\section*{Exact two-bias inversion: limits and scaling}

\subsection*{Statement}

Two overlay targets of pitch $P$ carry programmed offsets $+d$ and $-d$. Both have the same overlay $OV$ and the same signal amplitude $K\neq0$, and their asymmetry signals are
\begin{equation}
A_\pm=K\sin\frac{2\pi(OV\pm d)}{P}.
\label{model}
\end{equation}
Write
\begin{equation}
\theta=\frac{2\pi\,OV}{P},\qquad
\delta=\frac{2\pi d}{P},\qquad
\rho=\frac{A_++A_-}{A_+-A_-}.
\label{defs}
\end{equation}
For $0<d<P/4$ and $|OV|<P/4$ the overlay follows from the two signals as
\begin{equation}
OV=\frac{P}{2\pi}\arctan\left(\rho\tan\delta\right).
\label{inversion}
\end{equation}
All angles are in radians, and $\arctan$ takes values between $-\pi/2$ and $\pi/2$. These ranges of $d$ and $OV$ hold throughout.

\subsection*{Dimensional analysis}

The inversion relates three lengths, $OV$, $P$ and $d$, and two signals, $A_+$ and $A_-$. Five quantities with two independent dimensions leave three groups: $OV/P$, $d/P$ and $A_+/A_-$. Since $\rho$ depends on the signals through their ratio, equation (\ref{inversion}) has this form. The amplitude cancels, and scaling all three lengths by one factor leaves $\rho$ unchanged.

Now let each signal carry an independent, zero-mean error of standard deviation $s$. One more group, $s/|K|$, appears. To first order in it, the standard deviation of the inferred overlay is
\begin{equation}
\sigma_{OV}=\frac{P}{2\sqrt2\,\pi}\,\frac{s}{|K|}\,N,
\qquad
N^2=\frac{\cos^2\theta}{\cos^2\delta}+\frac{\sin^2\theta}{\sin^2\delta}.
\label{noise}
\end{equation}

\subsection*{Regimes and crossovers}

\paragraph{Overlay.} Put $y=\rho\tan\delta=\tan\theta$. For small and for large $|y|$, respectively,
\begin{equation}
OV=\frac{P}{2\pi}\left(y-\frac{y^3}{3}+\cdots\right),
\qquad
|OV|=\frac P4-\frac{P}{2\pi}\left(\frac1{|y|}-\frac1{3|y|^3}+\cdots\right).
\label{overlay}
\end{equation}
The expansion parameters $|y|$ and $1/|y|$ are equal at $|OV|=P/8$, where $|\rho|=\cot\delta$.

\paragraph{Bias.} At fixed $\theta\neq0$, a small bias gives
\begin{equation}
\rho=\frac{\tan\theta}{\delta}\left(1-\frac{\delta^2}{3}+\cdots\right),
\quad
N=\frac{|\sin\theta|}{\delta}
\left(1+\frac{\delta^2}{6}+\frac{\delta^2\cot^2\theta}{2}+\cdots\right).
\label{smallbias}
\end{equation}
A bias near $P/4$, with $\beta=\pi/2-\delta$, gives
\begin{equation}
\rho=\beta\tan\theta\left(1+\frac{\beta^2}{3}+\cdots\right),
\quad
N=\frac{\cos\theta}{\beta}
\left(1+\frac{\beta^2}{6}+\frac{\beta^2\tan^2\theta}{2}+\cdots\right).
\label{largebias}
\end{equation}
The first-order noise factor $N$ thus diverges at both ends. The two terms of $N^2$ are equal at $d=|OV|$, while their sum is least at
\begin{equation}
\tan^2\delta=|\tan\theta|,\qquad N_{\min}^2=1+|\sin2\theta|.
\label{optimum}
\end{equation}
For small overlay the optimum bias obeys a square-root law,
\begin{equation}
d_{\mathrm{opt}}=\sqrt{\frac{P|OV|}{2\pi}}
\left(1-\frac{2\pi|OV|}{3P}+\cdots\right).
\label{root}
\end{equation}
If the largest noise over the whole range $|OV|<P/4$ is to be minimised instead, the bias is $P/8$, and $N=1/\cos\delta$ for every overlay.

\paragraph{Pitch.} At fixed $d$ and $OV$, a large pitch gives the linear estimate $d\rho$, with
\begin{equation}
d\rho-OV=\frac{4\pi^2\,OV}{3P^2}\left(OV^2-d^2\right)+\cdots .
\label{linear}
\end{equation}
At any permitted pitch, $d\rho$ equals $OV$ at $OV=0$ and $|OV|=d$. Its magnitude is too small for $0<|OV|<d$ and too large for $|OV|>d$. With $r=OV/d$, the noise factor at large pitch is
\begin{equation}
N=\sqrt{1+r^2}\left[1+\frac{\delta^2(1-r^2)(3+r^2)}{6(1+r^2)}+\cdots\right],
\label{pitchnoise}
\end{equation}
so $\sigma_{OV}$ grows in proportion to $P$ at leading order.

The pitch has the lower bound $4\max(|OV|,d)$. If $d>|OV|$, the approach to this bound is equation (\ref{largebias}), with $\theta$ taken at the current pitch. If $|OV|>d$, put $\kappa=\pi/2-|\theta|$; then
\begin{equation}
|\rho|=\frac{\cot\delta}{\kappa}\left(1-\frac{\kappa^2}{3}+\cdots\right),
\label{smallpitch}
\end{equation}
with $\delta$ taken at the current pitch. The crossover, defined by the larger of $|\theta|$ and $\delta$ reaching $\pi/4$, lies at $P=8\max(|OV|,d)$.

\paragraph{Amplitude.} For large $|K|/s$, equation (\ref{noise}) gives $\sigma_{OV}\propto1/|K|$. The next order shifts the mean of the estimate by
\begin{equation}
\Delta_{OV}=\frac{P}{2\pi}\,\frac{s^2}{K^2}\,
\frac{\sin2\theta\cos2\delta}{\sin^2(2\delta)}.
\label{shift}
\end{equation}
For small $|K|/s$ and Gaussian errors, the probability $p$ that the estimate lies between $-d$ and $d$ is
\begin{equation}
p=\frac12+\frac{K^2}{\pi s^2}\left(\sin^2\delta-\sin^2\theta\right)+\cdots .
\label{probability}
\end{equation}
At vanishing amplitude the median magnitude of the estimate is therefore $d$, whatever the true overlay. The crossover is set where equation (\ref{noise}) reaches $P/4$:
\begin{equation}
\frac{|K|_\times}{s}=\frac{\sqrt2}{\pi}\,N.
\label{amplitude}
\end{equation}

\subsection*{Numbers for the setting}

The pitch is 600 nm and the bias 20 nm, so $\delta$ is 0.209 rad. The inversion covers overlays of magnitude below 150 nm. Its crossover between small and large overlay is at 75 nm, where $|\rho|$ is 4.70. The table uses assumed overlays of 5 nm and 140 nm, together with the values $d$ and $P/8$. The noise column uses an assumed ratio $s/|K|$ of 0.002. The tabulated results belong to this model.

\begin{center}
\begin{tabular}{ccccc}
$OV$ (nm) & $\rho$ & $d\rho$ (nm) & $N$ & $\sigma_{OV}$ (nm)\\
\hline
5 & 0.247 & 4.93 & 1.05 & 0.142\\
20 & 1 & 20 & 1.41 & 0.191\\
75 & 4.70 & 94.1 & 3.48 & 0.470\\
140 & 44.8 & 895 & 4.78 & 0.646
\end{tabular}
\end{center}

At the overlay of 5 nm, the linear estimate differs from the true value by −0.0688 nm; the leading term of equation (\ref{linear}) gives −0.0685 nm. At 140 nm, the large-$|y|$ form in equation (\ref{overlay}) gives 139.963 nm with the $1/|y|$ term and 140.000 nm when the cubic correction is added.

For an overlay of 5 nm, the bias of least noise is 21.5 nm; the square-root law gives 21.9 nm before its correction and 21.5 nm after it. Conversely, 20 nm is the bias of least noise for an overlay magnitude of 4.31 nm.

All four curves of the noise factor $N$ against the bias $d$ cross at $d=P/8$, where $N=\sqrt2$ whatever the overlay. They are drawn for the overlays of the table, with the pitch held at 600 nm. The bias of least noise moves to larger values as the overlay grows, and each curve rises steeply towards both ends of the permitted range.

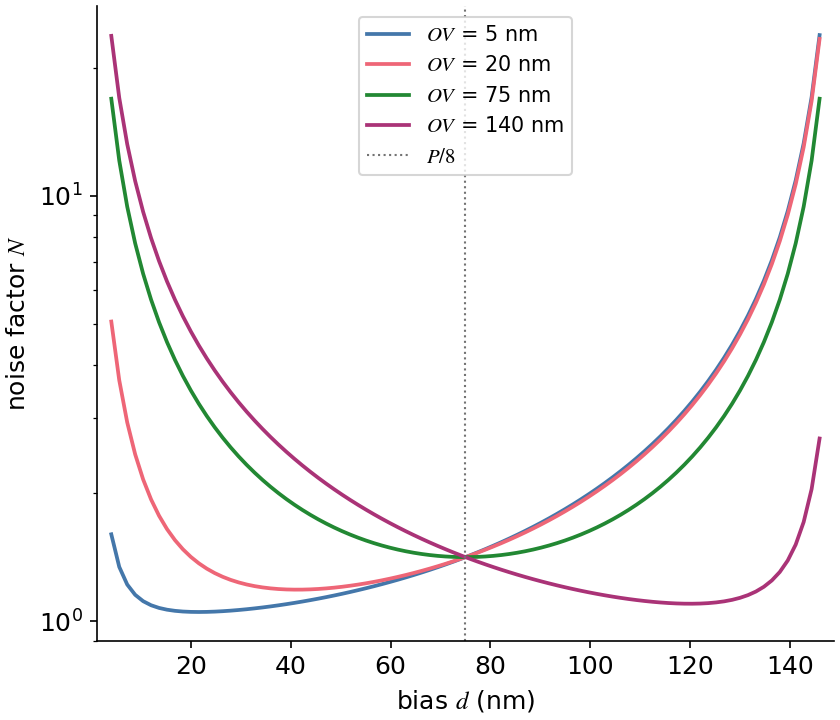

With 5 nm of overlay and the bias held fixed, the pitch crossover is at 160 nm and the lower bound at 80 nm. The setting lies on the large-pitch side. For the same overlay, the mean shift is 0.220 pm and the amplitude crossover is at $|K|/s$ equal to 0.473.

\subsection*{Proofs}

\paragraph{Inversion.} The addition theorem applied to equation (\ref{model}) gives
\begin{equation}
\frac{A_++A_-}{K}=2\sin\theta\cos\delta,\qquad
\frac{A_+-A_-}{K}=2\cos\theta\sin\delta.
\label{sums}
\end{equation}
The stated ranges make $\cos\theta$, $\sin\delta$ and $\cos\delta$ positive. Division gives $\rho=\tan\theta/\tan\delta$. Since $|\theta|<\pi/2$, the arctangent of $\rho\tan\delta$ is $\theta$, which proves equation (\ref{inversion}). A displacement of $OV$ by $P/2$ reverses both signals and preserves $\rho$; this is why the range has width $P/2$.

\paragraph{Overlay, bias and pitch.} Equation (\ref{overlay}) follows from the series of $\arctan y$ and from $\arctan|y|=\pi/2-\arctan(1/|y|)$. Equations (\ref{smallbias}) and (\ref{largebias}) for $\rho$ use $\tan x=x+x^3/3+\cdots$. For $N$, insert $1/\sin^2\delta=\delta^{-2}+1/3+\cdots$ into equation (\ref{noise}) and take the square root; exchanging sines and cosines gives the other end. Equation (\ref{smallpitch}) follows from $\tan|\theta|=\cot\kappa$.

For the linear estimate,
\begin{equation}
\frac{d\rho}{OV}=\frac{\tan\theta}{\theta}\,\frac{\delta}{\tan\delta}
=1+\frac{\theta^2-\delta^2}{3}+\cdots,
\label{ratio}
\end{equation}
which is equation (\ref{linear}). The function $\tan x/x$ increases on $0<x<\pi/2$, because its derivative is $(x-\sin x\cos x)/(x^2\cos^2x)$ and $\sin2x<2x$. This proves the stated signs of the error. Setting $\theta=r\delta$ in $N^2$ gives
\begin{equation}
N^2=1+r^2+\frac{\delta^2}{3}(1-r^2)(3+r^2)+\cdots,
\end{equation}
whose square root is equation (\ref{pitchnoise}).

\paragraph{Noise and optimum bias.} Define $u$ and $v$ by $2u=(A_++A_-)/(K\cos\delta)$ and $2v=(A_+-A_-)/(K\sin\delta)$. Without errors, $u=\sin\theta$ and $v=\cos\theta$. The estimate is $\arctan(u/v)$, with first-order change $\cos\theta\,du-\sin\theta\,dv$. The sum and difference of the errors are uncorrelated, each with twice the variance $s^2$ of a single error. Hence
\begin{equation}
\mathrm{Var}\,u=\frac{1}{2\cos^2\delta}\,\frac{s^2}{K^2},\qquad
\mathrm{Var}\,v=\frac{1}{2\sin^2\delta}\,\frac{s^2}{K^2},
\end{equation}
and equation (\ref{noise}) follows. The second-order Taylor term has mean $\sin\theta\cos\theta\,(\mathrm{Var}\,v-\mathrm{Var}\,u)$, which gives equation (\ref{shift}).

With $c=\cos^2\delta$, $C=\cos\theta$ and $S=|\sin\theta|$,
\begin{equation}
N^2=(C+S)^2+\frac{[C(1-c)-Sc]^2}{c(1-c)}.
\end{equation}
The square vanishes at $(1-c)/c=S/C$, which proves equation (\ref{optimum}). Expanding $\delta=\arctan\sqrt{\tan|\theta|}$ gives $\sqrt{|\theta|}\,(1-|\theta|/3+\cdots)$ and equation (\ref{root}). Over the whole overlay range, $N^2$ runs linearly in $\sin^2\theta$ between $1/\cos^2\delta$ and $1/\sin^2\delta$. The larger of these is least at $\delta=\pi/4$, where the two coincide and $N=1/\cos\delta$.

\paragraph{Small amplitude.} The estimate lies between $-d$ and $d$ when $|A_++A_-|<|A_+-A_-|$, hence when the measured signals have opposite signs. For Gaussian errors and noiseless signals $a_\pm=K\sin(\theta\pm\delta)$,
\begin{equation}
p=\frac12\left[1-\mathrm{erf}\left(\frac{a_+}{s\sqrt2}\right)
\mathrm{erf}\left(\frac{a_-}{s\sqrt2}\right)\right].
\end{equation}
Using $\mathrm{erf}\,x=2x/\sqrt\pi+\cdots$ and $\sin(\theta+\delta)\sin(\theta-\delta)=\sin^2\theta-\sin^2\delta$ gives equation (\ref{probability}). Finally, every estimate lies between $-P/4$ and $P/4$, so its standard deviation cannot exceed $P/4$. Below the amplitude in equation (\ref{amplitude}), the first-order noise formula would violate this bound.